QUESTION

A p-i-n diode rated at 10000 V has a lightly doped SiC layer of thickness 2d = 100 µm between a p⁺ emitter and an n⁺ emitter. A basal-plane dislocation lies in the layer, directly at the n⁺ (cathode) interface. It starts to expand into a stacking fault when the electron–hole pair density at its position reaches a critical value n_th.

(a) Derive the threshold current density J_th by solving the ambipolar diffusion equation.
(b) Derive J_th again by following injected pairs through their diffusion and recombination.
(c) State what each derivation assumes.
(d) Evaluate J_th for a model layer and check the high-injection condition.

CONVENTIONS

The coordinate x runs from the p⁺ interface at x = −d to the n⁺ interface at x = +d. Current densities are conventional ones, positive along +x, so forward current has J > 0. The elementary charge is q > 0, and V_T = kT/q is the thermal voltage.

High injection means that the electron and hole densities in the layer are equal, n = p, and that pairs recombine at the rate n/τ per volume. The mobilities μₙ, μₚ and the lifetime τ are constants. The Einstein relation gives Dₙ = V_T μₙ and Dₚ = V_T μₚ. An ideal emitter passes one carrier type: Jₙ = 0 at x = −d, and Jₚ = 0 at x = +d.

Abbreviations:

Dₐ = 2DₙDₚ/(Dₙ + Dₚ)
Lₐ = √(Dₐτ)
B = (μₙ − μₚ)/(μₙ + μₚ)
u = d/Lₐ

Result to be shown:

J_th = 2 q Lₐ n_th / { τ [coth(d/Lₐ) − B tanh(d/Lₐ)] }

(a) FIRST DERIVATION: BOUNDARY-VALUE PROBLEM

Step 1. The equation for n.

With the electric field E and with n = p, the two current densities are

Jₙ = qμₙ nE + qDₙ dn/dx
Jₚ = qμₚ nE − qDₚ dn/dx

In the steady state, recombination fixes their divergences:

dJₙ/dx = +qn/τ
dJₚ/dx = −qn/τ

The sum Jₙ + Jₚ = J therefore does not depend on x. Divide the electron equation by qμₙ and the hole equation by qμₚ:

d(nE)/dx + V_T d²n/dx² = n/(μₙτ)
d(nE)/dx − V_T d²n/dx² = −n/(μₚτ)

Subtracting the second line from the first removes the field:

2V_T d²n/dx² = (n/τ)(1/μₙ + 1/μₚ)

Since Dₐ = 2V_T μₙμₚ/(μₙ + μₚ), this is

d²n/dx² = n/Lₐ²

Step 2. The slopes at the two interfaces.

At x = −d the condition Jₙ = 0 gives nE = −V_T dn/dx. The hole current then carries everything:

J = −qDₚ dn/dx − qDₚ dn/dx = −2qDₚ dn/dx

At x = +d the condition Jₚ = 0 gives nE = +V_T dn/dx, and the electron current carries everything:

J = 2qDₙ dn/dx

The boundary conditions are thus

dn/dx = −J/(2qDₚ) at x = −d
dn/dx = +J/(2qDₙ) at x = +d

The density falls on entering the layer from either side.

Step 3. The constants.

The general solution is

n(x) = A cosh(x/Lₐ) + C sinh(x/Lₐ)

Its slope, multiplied by Lₐ, gives at the two interfaces

A sinh u + C cosh u = JLₐ/(2qDₙ)
−A sinh u + C cosh u = −JLₐ/(2qDₚ)

Half the difference of these equations gives A, and half the sum gives C:

A sinh u = (JLₐ/4q)(1/Dₙ + 1/Dₚ)
C cosh u = (JLₐ/4q)(1/Dₙ − 1/Dₚ)

The first bracket equals 2/Dₐ. The second is (Dₚ − Dₙ)/(DₙDₚ) = −B(Dₙ + Dₚ)/(DₙDₚ) = −2B/Dₐ. With Lₐ/Dₐ = τ/Lₐ,

A = Jτ/(2qLₐ sinh u)
C = −B Jτ/(2qLₐ cosh u)

and the density profile is

n(x) = (Jτ/2qLₐ) [cosh(x/Lₐ)/sinh u − B sinh(x/Lₐ)/cosh u]

Integrating over the layer gives ∫n dx = Jτ/q, because the odd term drops out and the even term contributes 2Lₐ. The recombination rate per area is therefore J/q, as charge balance between the ideal emitters demands.

Step 4. The threshold.

At the cathode interface, x = +d,

n(d) = (Jτ/2qLₐ) [coth u − B tanh u]

For u > 0 we have coth u > 1 > tanh u > 0, and |B| < 1, so the bracket is positive. Hence n(d) rises in proportion to J, and n(d) ≥ n_th holds exactly when J ≥ J_th. Setting n(d) = n_th gives

J_th = 2 q Lₐ n_th / { τ [coth(d/Lₐ) − B tanh(d/Lₐ)] }

(b) SECOND DERIVATION: COUNTING SURVIVING PAIRS

This route sets up no differential equation for the steady profile. It finds where pairs are released, how far they spread, and how many are still alive at the cathode.

Step 1. How the current releases pairs.

Add the two current densities and solve for the field term:

qnE = [J − q(Dₙ − Dₚ) dn/dx]/(μₙ + μₚ)

Insert this into Jₙ. The coefficient of q dn/dx becomes

Dₙ − μₙ(Dₙ − Dₚ)/(μₙ + μₚ) = (μₚDₙ + μₙDₚ)/(μₙ + μₚ) = Dₐ

and μₙ/(μₙ + μₚ) = (1 + B)/2. Therefore

Jₙ = (1 + B)J/2 + qDₐ dn/dx

Electrons thus move in two ways. A uniform stream of (1 + B)J/(2q) electrons per area and time runs towards the anode. On top of it there is ordinary diffusion with the coefficient Dₐ. The uniform stream brings as many electrons into any interior slice as it takes out, so it changes the density at the two interfaces alone.

At the cathode the n⁺ emitter supplies J/q electrons per area and time. The stream removes (1 + B)J/(2q) of them. The rest is released into diffusion:

g_C = (1 − B)J/(2q)

At the anode the stream delivers (1 + B)J/(2q) electrons, and none may pass into the p⁺ emitter. All of them are released into diffusion:

g_A = (1 + B)J/(2q)

Neutrality supplies a hole for each electron, so g_C and g_A are release rates of pairs. Their sum is J/q. Since the whole exchange with the emitters is now contained in g_C and g_A, the interfaces act as reflecting walls for the diffusing pairs.

Step 2. One source in an unbounded medium.

A pair released at time zero is still present at time t with probability exp(−t/τ). Its position is then spread as a Gaussian of variance 2Dₐt. A plane source that releases one pair per area and time has been running for a time long compared with τ. At distance r it maintains the density

K(r) = ∫₀^∞ exp(−t/τ) exp(−r²/4Dₐt)/√(4πDₐt) dt

Put t = τs² and ρ = r/Lₐ:

K(r) = (τ/√π Lₐ) ∫₀^∞ exp(−s² − ρ²/4s²) ds

Complete the square: s² + ρ²/4s² = (s − ρ/2s)² + ρ. What remains is

M = ∫₀^∞ exp[−(s − ρ/2s)²] ds

For ρ > 0 the substitution s → ρ/(2s) leaves the exponential unchanged and turns ds into (ρ/2s²) ds. Averaging both forms of M gives

M = ½ ∫₀^∞ (1 + ρ/2s²) exp[−(s − ρ/2s)²] ds = ½ ∫ exp(−v²) dv = √π/2

where v = s − ρ/2s runs from −∞ to +∞. For ρ = 0 the Gaussian integral gives the same value directly. Hence

K(r) = (τ/2Lₐ) exp(−r/Lₐ)

Step 3. Reflection at the interfaces.

Reflecting walls are replaced by mirror sources. Repeated reflection at x = ±d turns a source at x′ into two families, at x′ + 4md and at 2d − x′ + 4md, with m running over all integers. For a source lying on a wall the two families coincide, so each position counts twice.

Cathode source, x′ = d: the distances from the cathode interface are 4|m|d. The density there per unit release rate is

P_C = 2 Σ K(4|m|d) = (τ/Lₐ)[1 + 2e^(−4u)/(1 − e^(−4u))] = (τ/Lₐ) coth 2u

Anode source, x′ = −d: the distances are 2d, 6d, 10d and so on, each occurring for two values of m. The density is

P_A = (τ/Lₐ) · 2[e^(−2u) + e^(−6u) + e^(−10u) + …] = (τ/Lₐ) · 2e^(−2u)/(1 − e^(−4u)) = (τ/Lₐ)/sinh 2u

Step 4. The threshold.

Both sources contribute to the density at the dislocation:

n(d) = g_C P_C + g_A P_A = (Jτ/2qLₐ) [(1 − B) coth 2u + (1 + B)/sinh 2u]

Collect the terms without B and those with B:

coth 2u + 1/sinh 2u = 2cosh²u/(2 sinh u cosh u) = coth u
coth 2u − 1/sinh 2u = 2sinh²u/(2 sinh u cosh u) = tanh u

Thus n(d) = (Jτ/2qLₐ)[coth u − B tanh u]. The factor multiplying J is positive, since g_C, g_A, P_C and P_A are all positive for J > 0. Setting n(d) = n_th gives

J_th = 2 q Lₐ n_th / { τ [coth(d/Lₐ) − B tanh(d/Lₐ)] }

(c) WHAT EACH DERIVATION ASSUMES

Both derivations assume:

1. Current flow is one-dimensional and steady, and the layer is uniform.
2. The layer is neutral and in high injection, so n = p.
3. Drift and diffusion describe the currents, with constant mobilities, one temperature and the Einstein relation.
4. Recombination is linear in n, with one constant lifetime and no extra recombination at the interfaces.
5. Both emitters are ideal.
6. The dislocation expands when the local density reaches n_th, and it does not alter the density before that.

The first derivation further uses a twice differentiable density that obeys the local balance at every point. It needs the mean recombination rate n/τ, and no statement about the fate of a single pair.

The second derivation further uses statements about single pairs: independent motion, exponential survival, Gaussian spreading and reflection at the interfaces. It needs no boundary slopes and no general solution of a differential equation.

The two routes share the drift–diffusion currents. Their agreement therefore checks the solution of the transport problem, while assumptions 1 to 6 remain premises of the result.

(d) EVALUATION FOR A MODEL LAYER

The thickness is the given 100 µm, so d = 50 µm, and the temperature is 300 K. The other parameters are assumed:

μₙ = 800 cm²/(V s)
μₚ = 100 cm²/(V s)
τ = 2 × 10⁻⁶ s
n_th = 10¹⁶ cm⁻³
donor density N_D = 2 × 10¹⁴ cm⁻³

The numbers below belong to this model.

Dₐ = 4.60 cm²/s
Lₐ = 30.3 µm
u = 1.65
B = 0.778
coth u − B tanh u = 0.354

The threshold current density at the cathode is

J_th = 13.7 A/cm²

High-injection check. Setting the derivative of n(x) to zero gives tanh(x/Lₐ) = B tanh u. Because |B| < 1, this point lies inside the layer. The density there is

n_min = (Jτ/2qLₐ) √(1/sinh²u − B²/cosh²u)

At J = J_th it equals 7.79 × 10¹⁵ cm⁻³, which is more than 10 times N_D. With ionised donors, neutrality reads n − p = N_D. Taking the calculated density for p, the relative difference (n − p)/p stays below 1/10 throughout the layer.

Effect of position. Evaluating n(x) at x = −d changes the sign of the B term. The same dislocation at the anode interface, with the same n_th, would have the threshold

J_A = 2 q Lₐ n_th / { τ [coth u + B tanh u] } = 2.70 A/cm²

For μₙ > μₚ we have B > 0 and hence J_th > J_A: the cathode position needs the larger current. In this model the ratio J_th/J_A is 5.08.

At J_A the density reaches n_th only at the anode interface, on the left, whereas at J_th it is above n_th there and just reaches n_th at the cathode interface, on the right. The curves show n(x) at these two current densities for the model layer, with the thickness of 100 µm, the lifetime of 2 × 10⁻⁶ s and the mobilities held fixed. Both profiles have the same shape, with the minimum on the cathode side of the centre.

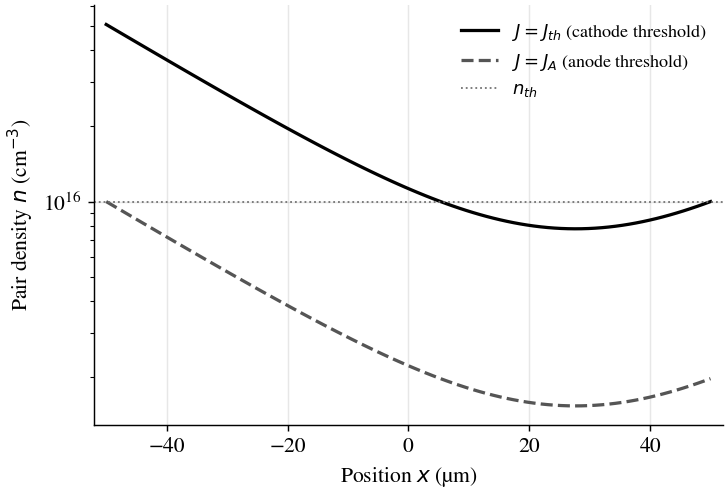

Thin-layer check. For d/Lₐ → 0, coth u approaches 1/u and the B term vanishes, so J_th → 2qd n_th/τ. This is the current that maintains a uniform density n_th in a layer of thickness 2d.